# Euler angles: limits, scaling and the 128° Y-X cut of LiNbO₃

## 1. Factorisation

**Conventions.** Rotations are active and right-handed. They act on column vectors in a fixed right-handed orthonormal frame $x,y,z$, so the rightmost factor acts first. Angles in formulas are in radians. A turn by $\chi$ about the unit vector $\mathbf n$ is $R_{\mathbf n}(\chi)=\exp(\chi\,\mathbf n\cdot\mathbf K)$, where $(\mathbf n\cdot\mathbf K)\mathbf v=\mathbf n\times\mathbf v$.

A rotation $Q$ preserves cross products, so $Q(\mathbf n\cdot\mathbf K)Q^{-1}=(Q\mathbf n)\cdot\mathbf K$. Exponentiate:

$$Q\,R_{\mathbf n}(\chi)\,Q^{-1}=R_{Q\mathbf n}(\chi).\tag{1}$$

**Moving axes.** Turn a body by $\alpha$ about $z$, by $\beta$ about its new axis $y'$, then by $\gamma$ about its newest axis $z''$. By (1), $R_{y'}(\beta)=R_z(\alpha)R_y(\beta)R_z(-\alpha)$. The first two turns therefore give $Q=R_z(\alpha)R_y(\beta)$. By (1) again, $R_{z''}(\gamma)=QR_z(\gamma)Q^{-1}$. Hence

$$R_{z''}(\gamma)R_{y'}(\beta)R_z(\alpha)=R_z(\alpha)R_y(\beta)R_z(\gamma)\equiv R_{zyz}(\alpha,\beta,\gamma).\tag{2}$$

About fixed axes the same turns are made in reverse order: $\gamma$ first, $\alpha$ last.

**Existence.** Any rotation $R$ sends $\hat{\mathbf z}$ to a unit vector. Call its polar angle $\beta\in[0,\pi]$ and its azimuth $\alpha$. Then $Q^{-1}R$ fixes $\hat{\mathbf z}$ and is some $R_z(\gamma)$. For $0<\beta<\pi$ this fixes $\alpha$ and $\gamma$ modulo $2\pi$. The values $\beta=0,\pi$ are called the poles.

**From zyz to zxz.** Define $R_{zxz}(\phi,\theta,\psi)=R_z(\phi)R_x(\theta)R_z(\psi)$. A quarter turn about $z$ takes $\hat{\mathbf x}$ to $\hat{\mathbf y}$, so (1) gives $R_y(\beta)=R_z(\pi/2)R_x(\beta)R_z(-\pi/2)$. Insert this in (2):

$$R_{zyz}(\alpha,\beta,\gamma)=R_{zxz}\!\left(\alpha+\tfrac\pi2,\ \beta,\ \gamma-\tfrac\pi2\right).\tag{3}$$

The middle angle is shared: $\theta=\beta$. Multiplying out $R_{zxz}$ gives

$$\begin{aligned}\text{third column}&=(\sin\phi\sin\theta,\ -\cos\phi\sin\theta,\ \cos\theta),\\ \text{third row}&=(\sin\theta\sin\psi,\ \sin\theta\cos\psi,\ \cos\theta).\end{aligned}\tag{4}$$

**SU(2).** With Pauli matrices $\boldsymbol\tau$, a turn lifts to $U=\exp(-i\chi\,\mathbf n\cdot\boldsymbol\tau/2)=q_0-i\mathbf q\cdot\boldsymbol\tau$. Here $q=(q_0,\mathbf q)$ is a unit four-vector, and $\pm q$ give the same rotation. Put $\sigma=\alpha+\gamma$ and $\delta=\alpha-\gamma$. The product of the three lifted factors in (2) has

$$\begin{aligned}q_0&=\cos\tfrac\beta2\cos\tfrac\sigma2,&q_z&=\cos\tfrac\beta2\sin\tfrac\sigma2,\\ q_x&=-\sin\tfrac\beta2\sin\tfrac\delta2,&q_y&=\sin\tfrac\beta2\cos\tfrac\delta2.\end{aligned}\tag{5}$$

**Distance.** The turn angle $\Delta\in[0,2\pi]$ of $U^\dagger U'$ obeys

$$\cos\tfrac\Delta2=\tfrac12\operatorname{tr}(U^\dagger U')=q\cdot q'.\tag{6}$$

In SO(3) the angle between the two orientations is the smaller of $\Delta$ and $2\pi-\Delta$.

## 2. The cut and its scales

Take the crystal axes X, Y, Z of LiNbO₃ as the fixed frame. Define a "$\rho$ Y-X" plate as follows: its normal $\mathbf e_3$ is Y turned by $\rho$ about X towards Z, and the surface wave runs along $\mathbf e_1=$ X. Put $\mathbf e_2=\mathbf e_3\times\mathbf e_1$. Let $A$ have columns $\mathbf e_1,\mathbf e_2,\mathbf e_3$. A vector with crystal components $\mathbf v$ then has plate components $A^{\mathsf T}\mathbf v$.

Since $\mathbf e_3=(0,\cos\rho,\sin\rho)$, equations (3) and (4) give, with $\theta_0=\rho-\pi/2$,

$$A=R_x(\theta_0)=R_{zxz}(0,\theta_0,0)=R_{zyz}\!\left(-\tfrac\pi2,\theta_0,\tfrac\pi2\right).\tag{7}$$

For $\rho$ = 128°, $\theta_0$ = 38° = 0.663 rad and $\mathbf e_3$ = (0, −0.616, 0.788). The pole $\theta=0$ is the plate with its normal along Z.

**Dimensional analysis.**

- A rotation commutes with the rescaling $\mathbf r\to\lambda\mathbf r$. The Euler angles of a plate are independent of its size.
- Lengths enter through ratios. A plane tilted by $\varepsilon$ rises by $h=L\tan\varepsilon$ over a base $L$. Assume a model plate with $L$ = 100 mm and a miscut $\varepsilon$ = 0.1°. Then $h$ = 0.175 mm. All miscut numbers below belong to this model.
- For angular momentum $\hbar\mathbf J$ the rotation operator is $\exp(-i\chi\,\mathbf n\cdot\mathbf J)$. The constant $\hbar$ drops out, and the quantum number $j$ remains as a pure number.
- $R$ has period $2\pi$ in each angle, and $U$ has period $4\pi$. The large regime of $\beta$ is thus $\beta\to\pi$.

Dimensions put no constraint on functions of $\theta$, $\varepsilon$ and $j$. The controlling combinations have to come from the geometry. They turn out to be $\tan\varepsilon/\sin\theta$ (Section 6) and $(j+\tfrac12)\Delta$ (Section 8).

## 3. Small turns

Let the whole rotation be a turn by $\Theta$ about $\mathbf n$, so that $q_0=\cos(\Theta/2)$ and $\mathbf q=\mathbf n\sin(\Theta/2)$. For small $\alpha,\beta,\gamma$, the rotation vector $\Theta\mathbf n$ equals $2\mathbf q$ through second order. From (5),

$$\Theta\mathbf n=\left(-\tfrac12\beta\delta,\ \beta,\ \sigma\right)+\text{third order}.$$

At first order the two turns about $z$ add, and three parameters span two directions. The $x$ component appears at second order.

A pure turn about $x$ has $q_y=0$ and $q_x\ne0$. By (5) this needs $\cos(\delta/2)=0$, however small the turn. So a small rotation can have large Euler angles: in (7), $\alpha$ and $\gamma$ stay at $\mp\pi/2$ as $\theta_0\to0$.

**Total angle.** Choose $\lvert\sigma\rvert\le\pi$. From (5),

$$\cos\tfrac\Theta2=\cos\tfrac\beta2\cos\tfrac\sigma2.$$

Expand both sides and match orders:

- Both small: $\Theta^2=\beta^2+\sigma^2-\beta^2\sigma^2/12$, up to sixth-order terms.
- $\beta\to0$ at fixed $\sigma\ne0$: $\Theta=\lvert\sigma\rvert+\tfrac14\beta^2\cot(\lvert\sigma\rvert/2)+O(\beta^4)$.
- $\sigma\to0$ at fixed $\beta>0$: $\Theta=\beta+\tfrac14\sigma^2\cot(\beta/2)+O(\sigma^4)$.

The relation is symmetric in $\beta$ and $\lvert\sigma\rvert$, and the crossover lies at $\beta=\lvert\sigma\rvert$. The cut has $\sigma=0$ and $\Theta=\theta_0$. Turning its propagation direction in the plane by $\varepsilon$ makes $\sigma=\varepsilon$ and raises $\Theta$ by 1.27 × 10⁻⁴°.

## 4. The poles

**Small $\beta$.** Insert $R_z(-\alpha)R_z(\alpha)$ before the last factor of (2). With $\hat{\mathbf y}'=(-\sin\alpha,\cos\alpha,0)$,

$$R=R_{y'}(\beta)R_z(\sigma)=\left[1+\beta\,\hat{\mathbf y}'\cdot\mathbf K+O(\beta^2)\right]R_z(\sigma).$$

At $\beta=0$ the rotation fixes $\alpha+\gamma$ and leaves $\alpha-\gamma$ free. The separate value of $\alpha$ returns at first order in $\beta$, as the direction of the tilt axis.

**$\beta$ near $\pi$.** Put $\beta=\pi-\eta$. By (1), $R_y(\pi)R_z(\gamma)=R_z(-\gamma)R_y(\pi)$, so

$$R=R_{y'}(-\eta)R_z(\delta)R_y(\pi)=\left[1-\eta\,\hat{\mathbf y}'\cdot\mathbf K+O(\eta^2)\right]R_z(\delta)R_y(\pi).$$

At $\beta=\pi$ the rotation fixes $\alpha-\gamma$ and leaves $\alpha+\gamma$ free.

**Cost of moving the free combination.** Shift $(\alpha,\gamma)\to(\alpha+t,\gamma-t)$. This keeps $\sigma$ and adds $2t$ to $\delta$. Equations (5) and (6) give $\cos(\Delta/2)=\cos^2(\beta/2)+\sin^2(\beta/2)\cos t$, or

$$\sin\tfrac\Delta4=\sin\tfrac\beta2\,\left\lvert\sin\tfrac t2\right\rvert.\tag{8}$$

For the shift $(\alpha+t,\gamma+t)$, replace $\sin(\beta/2)$ by $\cos(\beta/2)$. Since (3) adds constants to the angles, both results hold for zxz triples too. Expand the sine and the arcsine in (8) at fixed $t$:

$$\Delta=2\beta\left\lvert\sin\tfrac t2\right\rvert\left[1-\tfrac1{24}\beta^2\cos^2\tfrac t2+O(\beta^4)\right].\tag{9}$$

**Crossover.** For $\beta\le\pi/2$, the largest $\Delta$ in (8) is $2\beta$, reached at $t=\pi$. Suppose an orientation is known to within an angle $\varepsilon$. For $\beta<\varepsilon/2$, every value of $\delta$ then fits the data with $\beta$ and $\sigma$ held fixed. With the assumed $\varepsilon$ this fixed-$\beta$ zone ends at 0.050°, and $\theta_0$ is 760 times as large.

## 5. Infinitesimal errors

Let $A=R_{zxz}(\phi,\theta,\psi)$. Write a small change as $A^{-1}dA=\boldsymbol\omega\cdot\mathbf K$, so that $\boldsymbol\omega$ is the small rotation vector in plate components. Differentiate each factor and use (1):

$$\boldsymbol\omega=d\phi\,A^{-1}\hat{\mathbf z}+d\theta\,R_z(-\psi)\hat{\mathbf x}+d\psi\,\hat{\mathbf z}.$$

The vector $A^{-1}\hat{\mathbf z}$ is the third row in (4). Therefore

$$\begin{aligned}\omega_1&=\sin\theta\sin\psi\,d\phi+\cos\psi\,d\theta,\\ \omega_2&=\sin\theta\cos\psi\,d\phi-\sin\psi\,d\theta,\\ \omega_3&=\cos\theta\,d\phi+d\psi,\end{aligned}\tag{10}$$

$$\lvert\boldsymbol\omega\rvert^2=d\phi^2+d\theta^2+d\psi^2+2\cos\theta\,d\phi\,d\psi.$$

This metric has eigenvalues $1$ and $1\pm\cos\theta$, and determinant $\sin^2\theta$. Define the gain $G$ as the largest ratio of $(d\phi^2+d\theta^2+d\psi^2)^{1/2}$ to $\lvert\boldsymbol\omega\rvert$. The smallest eigenvalue sets it:

$$G=(1-\lvert\cos\theta\rvert)^{-1/2}.$$

- Small $\theta$: $G=(\sqrt2/\theta)\,[1+\theta^2/24+O(\theta^4)]$. Near $\pi$, replace $\theta$ by $\pi-\theta$.
- $\theta=\pi/2+\xi$: $G=1+\lvert\xi\rvert/2+O(\xi^2)$. At $\xi=0$ the three turn axes are orthogonal.
- Crossover, defined by $G=2$: $\lvert\cos\theta\rvert=3/4$, at 41.4° from either pole.

The cut lies on the polar side of this crossover, with $G$ = 2.172. The leading small-angle term gives 2.132, and the corrected form gives 2.171.

**Share of orientations with large gain.** The length $\lvert\boldsymbol\omega\rvert$ is unchanged when $A$ is multiplied by a fixed rotation on either side. The invariant volume element is thus $\sin\theta\,d\phi\,d\theta\,d\psi$, and $\cos\theta$ is uniform on $[-1,1]$ for a random orientation. For $g\ge1$, the condition $G>g$ means $\lvert\cos\theta\rvert>1-g^{-2}$, which has probability $g^{-2}$. A fraction 0.212 of all orientations has a larger gain than the cut.

**Components.** At $\psi=0$, inverting (10) gives

$$d\theta=\omega_1,\qquad d\phi=\frac{\omega_2}{\sin\theta},\qquad d\psi=\omega_3-\omega_2\cot\theta.$$

At $\theta_0$, a tilt about $\mathbf e_2$ enters $\phi$ with the factor 1.62 and $\psi$ with the factor −1.28. It enters $\phi+\psi$ with the factor $\tan(\theta_0/2)$ = 0.344. As $\theta\to0$ the first two factors diverge and the third vanishes.

## 6. A finite miscut

Start from $A=R_x(\theta)$. By (1), a turn about one of the plate's own axes multiplies $A$ from the right. A turn $\varepsilon$ about $\mathbf e_1$ adds $\varepsilon$ to $\theta$, and one about $\mathbf e_3$ adds $\varepsilon$ to $\psi$. The remaining case is

$$A'=R_x(\theta)R_y(\varepsilon)=R_{zxz}(\phi,\theta',\psi),\qquad 0<\theta,\varepsilon<\tfrac\pi2.$$

The third column of $A'$ is $(\sin\varepsilon,\,-\sin\theta\cos\varepsilon,\,\cos\theta\cos\varepsilon)$. Its third row is $(-\cos\theta\sin\varepsilon,\,\sin\theta,\,\cos\theta\cos\varepsilon)$. Compare with (4):

$$\tan\phi=\frac{\tan\varepsilon}{\sin\theta},\qquad\tan\psi=-\sin\varepsilon\cot\theta,\qquad\cos\theta'=\cos\theta\cos\varepsilon.\tag{11}$$

Here $0<\phi<\pi/2$ and $-\pi/2<\psi<0$. The lift of $A'$ has $q_0=\cos\frac\theta2\cos\frac\varepsilon2$ and $q_z=\sin\frac\theta2\sin\frac\varepsilon2$. Since $\phi+\psi=\sigma$, equation (5) gives

$$\tan\frac{\phi+\psi}2=\tan\frac\theta2\tan\frac\varepsilon2.$$

The sum is smooth at the pole. It approaches $\theta\varepsilon/2$ when both angles are small.

**Small miscut: $\varepsilon\to0$ at fixed $\theta$.** Expand (11):

$$\begin{aligned}\phi&=\frac{\varepsilon}{\sin\theta}\left[1-\tfrac13\varepsilon^2\cot^2\theta+O(\varepsilon^4)\right],\\ \psi&=-\varepsilon\cot\theta\left[1-\varepsilon^2\left(\tfrac16+\tfrac13\cot^2\theta\right)+O(\varepsilon^4)\right],\\ \theta'&=\theta+\tfrac12\varepsilon^2\cot\theta+O(\varepsilon^4).\end{aligned}$$

The linear terms are those of Section 5. For the cut with the assumed miscut, the cubic term lowers $\phi$ by the fraction 1.66 × 10⁻⁶.

**Dominant miscut: $\theta\to0$ at fixed $\varepsilon$.** Expand the reciprocals of the two tangents in (11), and the cosine:

$$\begin{aligned}\phi&=\tfrac\pi2-\theta\cot\varepsilon+O(\theta^3),\\ \psi&=-\tfrac\pi2+\theta/\sin\varepsilon+O(\theta^3),\\ \theta'&=\varepsilon+\tfrac12\theta^2\cot\varepsilon+O(\theta^4).\end{aligned}$$

The limit is $R_y(\varepsilon)=R_{zxz}(\pi/2,\varepsilon,-\pi/2)$, which is (3) again. The two limits do not commute: taking $\varepsilon\to0$ first gives $\phi=0$, and taking $\theta\to0$ first gives $\phi=\pi/2$. The matrix $A'$ tends to the identity in both orders.

**Crossover.** Define it by $\phi=\pi/4$. Then $\tan\varepsilon_*=\sin\theta$, and for small $\theta$, $\varepsilon_*=\theta-\theta^3/2+O(\theta^5)$. For the cut, $\varepsilon_*$ = 31.6°.

**Scaling form.** Let $\theta\to0$ at fixed $u=\varepsilon/\theta$. Equation (11) gives $\tan\phi=u\,[1+\theta^2(1+2u^2)/6+O(\theta^4)]$ and $\theta'^2=\theta^2+\varepsilon^2-\theta^2\varepsilon^2/3+O(\theta^6)$. Hence

$$\phi=\arctan u+\theta^2\,\frac{u(1+2u^2)}{6(1+u^2)}+O(\theta^4),$$

$$\theta'=\theta\sqrt{1+u^2}\left[1-\frac{\theta^2u^2}{6(1+u^2)}+O(\theta^4)\right].$$

At leading order, $\theta'$ and $\phi$ are the polar coordinates of the point $(\theta,\varepsilon)$.

The table evaluates (11) at $\varepsilon$ = 0.1° for the cut and for three assumed model plates nearer the pole. All entries are in degrees.

| $\theta$ | $\phi$ | linear term $\varepsilon/\sin\theta$ | $\psi$ | $\phi+\psi$ | $\theta'-\theta$ |
|---|---|---|---|---|---|
| 38 | 0.162 | 0.162 | −0.128 | 0.0344 | 1.12 × 10⁻⁴ |
| 1 | 5.71 | 5.73 | −5.71 | 8.73 × 10⁻⁴ | 0.00499 |
| 0.1 | 45.0 | 57.3 | −45.0 | 8.73 × 10⁻⁵ | 0.0414 |
| 0.01 | 84.3 | 573 | −84.3 | 8.73 × 10⁻⁶ | 0.0905 |

In every row the plate has turned by the same angle $\varepsilon$. The growth of $\phi$ and $-\psi$ down the table is a property of the coordinates.

Towards the pole, $\phi$ and $-\psi$ merge and grow as $\varepsilon/\theta$, then level off at 90° beyond the crossover $\sin\theta=\tan\varepsilon$, while the linear term $\varepsilon/\sin\theta$ diverges. The plot shows (11) against $\theta$ on logarithmic axes, with the assumed miscut fixed at $\varepsilon$ = 0.1°. The cut, at $\theta_0$ = 38°, lies far on the small-miscut side, where $\phi$ follows the linear term.

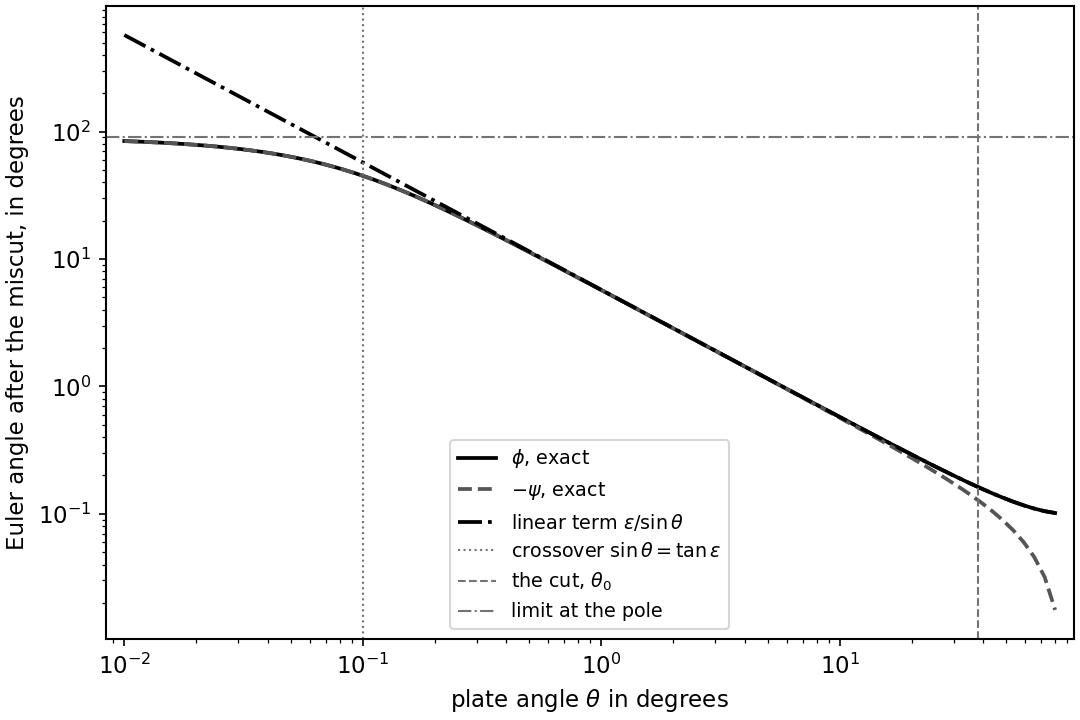

## 7. Two misreadings of a triple

**Wrong middle axis.** Read a zxz triple as zyz. By (3) the result is $R_{zxz}(\phi+\pi/2,\theta,\psi-\pi/2)$. This is the shift of Section 4 with $t=\pi/2$, so the error $\Delta_c$ obeys

$$\sin\frac{\Delta_c}4=\frac{1}{\sqrt2}\sin\frac\theta2,\qquad\text{or}\qquad\cos\frac{\Delta_c}2=\cos^2\frac\theta2.$$

It is independent of $\phi$ and $\psi$.

- Small $\theta$, from (9): $\Delta_c=\sqrt2\,\theta\,[1-\theta^2/48+O(\theta^4)]$.
- $\theta=\pi-\eta$: $\cos(\Delta_c/2)=\sin^2(\eta/2)$, so $\Delta_c=\pi-\eta^2/2+O(\eta^4)$.

For the cut, $\Delta_c$ = 53.24°. The leading term gives 53.74°, and the corrected form gives 53.25°. The misread plate is $R_y(\theta_0)$. Its propagation direction $(\cos\theta_0,0,-\sin\theta_0)$ lies 38° away from X.

**Wrong order.** Make the turns $\alpha,\beta,\gamma$ in that order about fixed axes. The result is $R_{zyz}(\gamma,\beta,\alpha)$, which is the shift with $t=-\delta$. The error $\Delta_o$ obeys

$$\sin\frac{\Delta_o}4=\sin\frac\beta2\,\left\lvert\sin\frac\delta2\right\rvert.$$

- Small $\beta$ and $\delta$: $\Delta_o=\beta\lvert\delta\rvert$ at leading order, a second-order effect.
- $\lvert\delta\rvert=\pi$: $\Delta_o=2\beta$, a first-order effect.

The zyz triple of the cut has $\delta=-\pi$. Reversal turns $R_x(\theta_0)$ into $R_x(-\theta_0)$, an error of 76°. The plate obtained is the 52° Y-X cut. The zxz triple $(0,\theta_0,0)$ is unchanged by reversal, so it cannot reveal this mistake.

## 8. Scaling with angular momentum

States of angular momentum $j$, and irreducible tensors of rank $j$, transform with the unitary matrix

$$D^j=e^{-i\alpha J_z}e^{-i\beta J_y}e^{-i\gamma J_z}.$$

In the basis $J_z\lvert m\rangle=m\lvert m\rangle$, the relation $R_x(\theta)=R_z(-\pi/2)R_y(\theta)R_z(\pi/2)$ becomes

$$\langle m'\rvert e^{-i\theta J_x}\lvert m\rangle=i^{\,m'-m}\,\langle m'\rvert e^{-i\theta J_y}\lvert m\rangle.$$

A wrong middle axis thus changes the phases of the matrix elements and leaves their moduli unchanged.

**Size of an orientation error.** Take two orientations a distance $\Delta$ apart, with matrices $D$ and $D'$. Let $M_j$ be the squared norm of $(D-D')v$, averaged over an orthonormal basis of vectors $v$. The matrix $D^\dagger D'$ has eigenvalues $e^{-im\Delta}$, and their sum is a geometric series:

$$M_j=\frac1{2j+1}\sum_{m=-j}^{j}2(1-\cos m\Delta)=2-\frac{2\sin[(j+\frac12)\Delta]}{(2j+1)\sin(\Delta/2)}.\tag{12}$$

**Small $\Delta$ at fixed $j$.** The averages over $m$ are $\overline{m^2}=j(j+1)/3$ and $\overline{m^4}=j(j+1)(3j^2+3j-1)/15$. Expand the cosine:

$$M_j=\frac{j(j+1)}3\,\Delta^2\left[1-\frac{3j^2+3j-1}{60}\,\Delta^2+O(\Delta^4)\right].$$

**Large $j$ at fixed $0<\Delta<2\pi$.** By (12), $\lvert M_j-2\rvert\le2/[(2j+1)\sin(\Delta/2)]$. The error saturates at 2, with an oscillating correction of order $1/j$.

**Scaling form.** At fixed $w=(j+\tfrac12)\Delta$ and small $\Delta$,

$$M_j=2-2\,\frac{\sin w}{w}\left[1+\frac{\Delta^2}{24}+O(\Delta^4)\right].$$

**Crossover.** For $j>0$, $M_j$ first reaches 2 at $w=\pi$, that is, at $\Delta_j=2\pi/(2j+1)$.

A Cartesian tensor of order $n$ is a combination of products of $n$ vectors, so its irreducible parts have $j\le n$. Ranks up to 4 therefore cover the dielectric, piezoelectric and elastic tensors, of orders 2, 3 and 4. The scalar parts have $M_0=0$. The table gives the root-mean-square relative change $\sqrt{M_j}$, which contains no material constant.

| $j$ | $\Delta_j$ in degrees | assumed miscut, $\Delta=\varepsilon$ | wrong middle axis, $\Delta=\Delta_c$ |
|---|---|---|---|
| 1 | 120 | 0.00143 | 0.732 |
| 2 | 72 | 0.00247 | 1.16 |
| 3 | 51.4 | 0.00349 | 1.44 |
| 4 | 40 | 0.00451 | 1.56 |

The miscut is in the small regime for all four ranks, where $\sqrt{M_j}\approx\varepsilon\sqrt{j(j+1)/3}$. The wrong middle axis puts the 128° Y-X plate below the crossover for $j=1,2$ and beyond it for $j=3,4$.